# How the f-sum divides between Drude and interband weight: a $t_{2g}$ band like that of SrVO₃

Dear colleague,

The area under your optical conductivity has two parts: a Drude part fixed by the band dispersion and its occupation, and an interband part that makes up the rest of the f-sum. Below I derive the split and follow the Drude part through its limits in hopping, filling, dimensionality, temperature and integration range.

**Conventions.** I use SI units, $e>0$, and independent electrons in a local periodic potential without spin–orbit coupling. $V$ is the crystal volume, $n$ the density of all electrons, $m$ the free-electron mass and $f_{n\mathbf k}$ the Fermi occupation. State sums include spin.

## The partition

A uniform field $E_a$ shifts the occupied states by $\hbar\dot k_a=-eE_a$. The current then grows as $\dot j_a=e^2S_{aa}E_a$, with

$$S_{aa}=\frac1V\sum_{n\mathbf k}f_{n\mathbf k}\left(\frac1{m^*}\right)_{aa},\qquad \left(\frac1{m^*}\right)_{aa}=\frac1{\hbar^2}\frac{\partial^2\varepsilon_{n\mathbf k}}{\partial k_a^2}.$$

With a relaxation rate $\gamma$ this gives $\mathrm{Re}\,\sigma=e^2S_{aa}\gamma/(\omega^2+\gamma^2)$. Its area over positive $\omega$ is $(\pi e^2/2)S_{aa}$, independent of $\gamma$.

For the interband part, the Kubo–Greenwood formula gives

$$\int_0^\infty\mathrm{Re}\,\sigma^{\rm inter}_{aa}\,d\omega=\frac{\pi e^2}{m^2V}\sum_{\mathbf k}\sum_{\varepsilon_{n'}>\varepsilon_n}(f_n-f_{n'})\frac{|p^a_{nn'}|^2}{\varepsilon_{n'}-\varepsilon_n}.$$

Second-order perturbation theory in $\mathbf k$ gives, for nondegenerate bands,

$$\left(\frac1{m^*}\right)_{aa}=\frac1m-\frac2{m^2}\sum_{n'\ne n}\frac{|p^a_{nn'}|^2}{\varepsilon_{n'}-\varepsilon_n}.$$

Multiply by $f_n$ and sum. Each pair of bands appears twice with opposite denominators, which leaves $f_n-f_{n'}$. The second term is therefore minus the interband area, up to the factor $\pi e^2/2$, and

$$\int_0^\infty\mathrm{Re}\,\sigma_{aa}\,d\omega=\frac{\pi ne^2}{2m}=\frac{\pi e^2}{2}S_{aa}+\int_0^\infty\mathrm{Re}\,\sigma^{\rm inter}_{aa}\,d\omega .$$

At zero temperature the divergence theorem turns $S_{aa}$ into a Fermi-surface integral, because the zone-boundary terms cancel by periodicity. In a cubic metal $v_a^2$ averages to $|\mathbf v|^2/3$ over the whole surface, so

$$S=\frac1{12\pi^3\hbar}\int_{\rm FS}|\mathbf v|\,dS .$$

The integral runs over all sheets, each counted once; the spin factor is in the prefactor. An insulator at zero temperature has no Fermi surface, so its Drude part vanishes and its whole f-sum is interband.

## The model and its dimensional analysis

For the $t_{2g}$ band I take three orbitals per cubic cell of edge $a$, with nearest-neighbour hopping and no mixing between orbitals. The $xy$ orbital has

$$\varepsilon=-2t(\cos k_xa+\cos k_ya)-2t_\delta\cos k_za,$$

and the other two follow by permuting the axes. All parameters are those of a model: an assumed $a$ = 3.8 Å, an assumed $t$ = 0.25 eV, and an assumed filling of $\nu$ = 1 electron per cell. Each orbital and spin then holds $f=\nu/6$ electrons.

Every cosine reproduces itself under two derivatives, so $\sum_a\partial^2\varepsilon/\partial k_a^2=-a^2\varepsilon$. The Drude weight thus measures the band energy relative to the orbital level. Let $-tw$ be that energy per cell, orbital and spin. Cubic symmetry gives $S=2tw/(\hbar^2a)$, since there are six spin-orbitals and three directions.

As a dimensionless measure I use the effective number of Drude electrons per cell,

$$N_D=ma^3S=\frac{2t}{E_a}\,w(\nu,\delta,\tau),\qquad E_a=\frac{\hbar^2}{ma^2},\quad\delta=\frac{t_\delta}{t},\quad\tau=\frac{k_BT}{t}.$$

At fixed $\nu$, $\delta$ and $\tau$, the count $N_D$ scales as $ta^2$, the Drude weight as $t/a$, and the Drude plasma frequency $\omega_D=(e^2S/\varepsilon_0)^{1/2}$ as $(t/a)^{1/2}$.

The reference point is $\delta=0$, $\tau=0$. The density of states per orbital and spin is that of the square lattice,

$$g(\varepsilon)=\frac{1}{2\pi^2t}\,K\!\left(1-\frac{\varepsilon^2}{16t^2}\right),$$

where $K$ is the complete elliptic integral as a function of its parameter $k^2$. Filling it to $f$ = 0.167 puts the Fermi level at −2.17 $t$ and gives $w$ = 0.507. With $E_a$ = 0.528 eV,

- $N_D$ = 0.480, or an optical mass $\nu m/N_D$ of 2.08 $m$;
- $\hbar\omega_D$ = 3.47 eV.

## Hopping: small and large $t/E_a$

The full count is $Z$ = 38 + 23 + 3 × 8 = 85 electrons per formula unit, and the interband count is $N_I=Z-N_D$. For small $t/E_a$ the interband part takes the whole sum, with the linear correction

$$\frac{N_I}{Z}=1-\frac{2w}{Z}\frac{t}{E_a}.$$

In the model the Drude share is 0.565 percent of the total.

On the large side, every term of the interband sum is nonnegative, so $N_D\le Z$. A band with this dispersion must therefore obey $t\le ZE_a/(2w)$, and $N_I$ falls linearly to zero as $t$ approaches that bound. The two parts are equal at half the bound, $t$ = 22.1 eV. A closer landmark is $N_D=\nu$, where the optical mass equals $m$; it lies at $t$ = 0.521 eV.

## Filling: $\nu\to0$, $\nu\to3$, $\nu\to6$

**Nearly empty band.** Let $y$ be the Fermi energy above the band bottom in units of $t$. Expanding $K$ gives $tg=(1+y/8)/(4\pi)$ to first order. Hence $f=(y+y^2/16)/(4\pi)$, and the energy above the bottom is $t(y^2/2+y^3/24)/(4\pi)$. Eliminating $y$,

$$w=4f-2\pi f^2+\frac{\pi^2}{3}f^3+O(f^4).$$

The first term comes from the inverse band-bottom mass, averaged over two light directions and one direction without dispersion. The second is the loss of curvature as the band fills. At $\nu=1$ the three terms give 0.507, within one percent of the full $w$.

**Half-filled band.** Since $dw/df=-\mu/t$, $w$ has its maximum where $\mu=0$. The Fermi line there is the square $|k_x|+|k_y|=\pi/a$, and integration gives $w=8/\pi^2$. Near it $tg\simeq\ln(16t/|\varepsilon|)/(2\pi^2)$, so with $x=|\mu|/t$

$$w\simeq\frac8{\pi^2}-\frac{x^2}{4\pi^2}\left(\ln\frac{16}{x}+\frac12\right),\qquad \left|f-\tfrac12\right|\simeq\frac{x}{2\pi^2}\left(\ln\frac{16}{x}+1\right).$$

**Nearly full band.** The density of states is even in $\varepsilon$, so $w(1-f)=w(f)$. As $\nu\to6$,

$$N_D\to\frac43\frac t{E_a}(6-\nu).$$

The holes carry the weight, and the full band has none.

**Crossover.** The line $4f$ meets the plateau $8/\pi^2$ at $\nu=12/\pi^2$ = 1.22. One electron per cell lies below this point.

How does the Drude count pass from the linear rise of a nearly empty band to the plateau of the half-filled one? The plot shows $N_D$ against $\nu$ with both limits, at $a$ = 3.8 Å, $t$ = 0.25 eV and $\delta=\tau=0$. The full result bends below the line well before the crossover, is still clearly below the plateau there, and approaches the plateau only gradually.

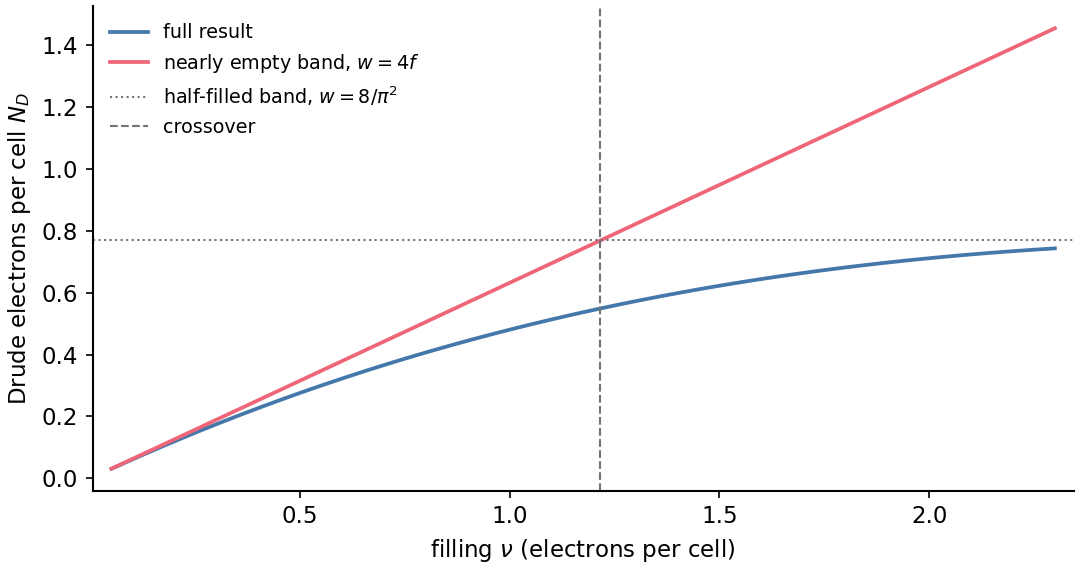

## Out-of-plane hopping: small and large $\delta$

**Small $\delta$.** At fixed filling the Hellmann–Feynman theorem gives the energy slope $-2\langle\cos k_za\rangle$ per unit $t_\delta$, where the bracket is the occupied zone average. To first order that average is $g(\mu)t_\delta$. Integrating the slope,

$$w=w_0+tg(\mu)\,\delta^2 .$$

For an assumed $\delta$ = 0.1, $N_D$ rises by 0.00100.

**Large $\delta$.** This is a formal limit of weakly coupled chains. A chain filled to $k_za=\pm\pi f$ has $w=2\delta\sin(\pi f)/\pi$. The transverse dispersion has mean square $4t^2$ and lowers the energy by half of this times the chain density of states $1/(2\pi t_\delta\sin\pi f)$. Therefore

$$w\simeq\frac{2\delta}{\pi}\sin\pi f+\frac1{\pi\delta\sin\pi f}.$$

The leading terms of the two regimes meet at $\delta$ = 1.59.

**Order of limits.** Small $\delta$ and small $\nu$ do not commute. With the constant density of states at the band bottom, the Fermi surface stays open along $k_z$ as long as $4\pi f>2\delta$, that is $\nu>3\delta/\pi$. On that side $w\simeq4f-2\pi f^2+\delta^2/(4\pi)$. For $\nu\ll3\delta/\pi$ it is a closed ellipsoid, and

$$w\simeq(4+2\delta)f-\frac35\left(6\pi^2\sqrt\delta\right)^{2/3}f^{5/3}.$$

For the assumed $\delta$ the border is $\nu$ = 0.0955, so the model at $\nu=1$ is on the open side.

## Temperature: small and large $\tau$

**Small $\tau$.** The Sommerfeld expansion at fixed filling raises the band energy by $(\pi^2/6)g(\mu)(k_BT)^2$, provided $g$ is smooth over a few $k_BT$ around $\mu$. Hence

$$w=w_0-\frac{\pi^2}{6}\,tg(\mu)\,\tau^2 .$$

At 300 K this lowers $N_D$ by 0.00176. The f-sum is fixed by $n$, so the interband part gains the same amount.

**Large $\tau$.** As a formal limit, expand the occupation about its mean: $f_{\mathbf k}\simeq f-f(1-f)\varepsilon/k_BT$. With zone averages $\langle\varepsilon\rangle=0$ and $\langle\varepsilon^2\rangle=4t^2$,

$$w\simeq\frac{4f(1-f)}{\tau}.$$

States of positive and negative curvature are then almost equally occupied, and the Drude weight decays as $1/T$. This form reaches the zero-temperature value at $\tau=4f(1-f)/w_0$ = 1.10, or 3180 K in the model.

## Integration range: small and large $\Omega/\gamma$

Suppose you integrate up to $\Omega$, below the first interband transition, and the Drude form above holds. The captured fraction of the Drude part is

$$F=\frac2\pi\arctan\frac\Omega\gamma\simeq\begin{cases}\dfrac{2\Omega}{\pi\gamma}, & \Omega\ll\gamma,\\ 1-\dfrac{2\gamma}{\pi\Omega}, & \Omega\gg\gamma.\end{cases}$$

Half is captured at $\Omega=\gamma$. With an assumed $\hbar\gamma$ = 50 meV and a cutoff $\hbar\Omega$ = 1 eV, the missing part is 3.18 percent. Dividing the measured area by $F$ restores the Drude part.

## Where the model stands

| Parameter | Crossover | Model value |
|---|---|---|
| $t$, equal Drude and interband parts | 22.1 eV | 0.25 eV |
| $\nu$, linear rise to plateau | 1.22 | 1 |
| $\delta$, planes to chains | 1.59 | 0.1 |
| $T$, degenerate to $1/T$ | 3180 K | 300 K |
| $\hbar\Omega$, half of the Drude part | 50 meV | 1 eV |

To compare with your data, convert the corrected Drude area $A$ into $N_D=2ma^3A/(\pi e^2)$. Within this model, at known $a$ and $\nu$ and with the small corrections in $\delta$ and $\tau$ set aside, the hopping follows as $t=N_DE_a/(2w_0)$.